# When does Verlet overtake Runge–Kutta?

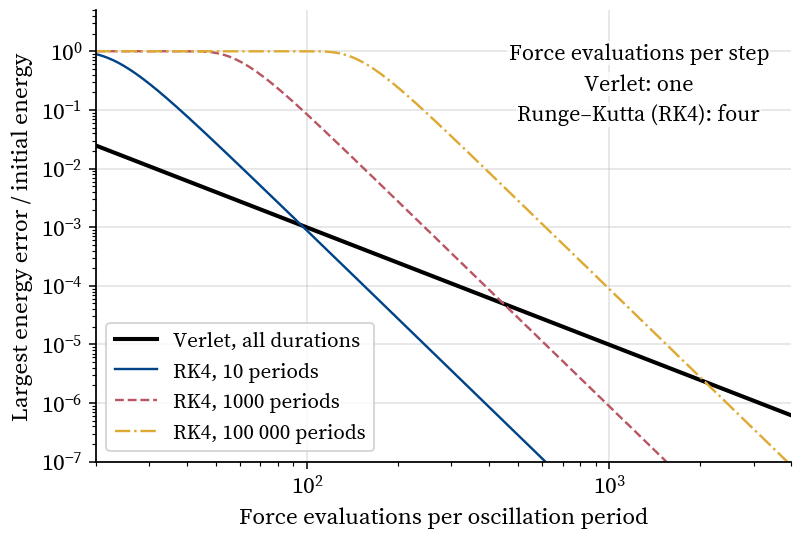

A harmonic oscillator is integrated with a fixed time step, either by Verlet or by classical fourth-order Runge–Kutta (RK4). The curves follow from the closed-form step maps, without rounding error. Cost is counted in force evaluations.

You require that the energy error never exceed $10^{-6}$ of the initial energy. For a run of 100 000 periods, RK4 meets this more cheaply than Verlet. Beyond roughly what duration does Verlet become the cheaper method?

- **A.** 130 000 periods
- **B.** 350 000 periods
- **C.** 1.2 million periods
- **D.** None: RK4 stays cheaper at this tolerance

## Answer: B

Find where the black line reaches $10^{-6}$, then drop vertically to the yellow curve. At equal cost, RK4 still has an error between three and four times smaller. The question is how quickly a longer run uses up that margin.

The vertical grid line at $10^3$ evaluations shows the rate. From the dashed to the yellow curve the duration grows a hundredfold, and so does the error. While it is small, RK4's error is therefore proportional to duration, and a margin of about 3.5 lasts for a run about 3.5 times longer. Verlet's line stays put, because for this oscillator it exactly conserves a slightly altered energy: the true energy oscillates but does not drift.

## Why the others fail

**A** takes the horizontal gap at $10^{-6}$, a factor of about 1.3 in cost, for the factor in duration. But RK4's error scales as $P/n^5$, with $P$ periods and $n$ evaluations per period. Closing that gap takes a factor of $1.3^5\approx3.7$ in duration, which agrees with the vertical reading.

**C** would be right if the errors of successive steps had random signs and grew as $\sqrt P$, since $3.5^2\approx12$. Here every RK4 step in the small-error region removes energy, so the losses add up linearly.

**D** relies on RK4's steeper slope. The slope guarantees that RK4 wins at sufficiently large $n$ for a *fixed* duration. Lengthening the run moves the crossing down the black line, eventually past any chosen tolerance.

Each method thus has its own territory, and the tolerance $\varepsilon$ sets the border. Verlet needs $n\propto\varepsilon^{-1/2}$; putting this into $P/n^5\propto\varepsilon$ gives a break-even duration $P\propto\varepsilon^{-3/2}$. Relax the tolerance to $10^{-3}$ and the border falls by a factor of about 30 000, to the duration of the blue curve, which indeed meets the black line close to that level.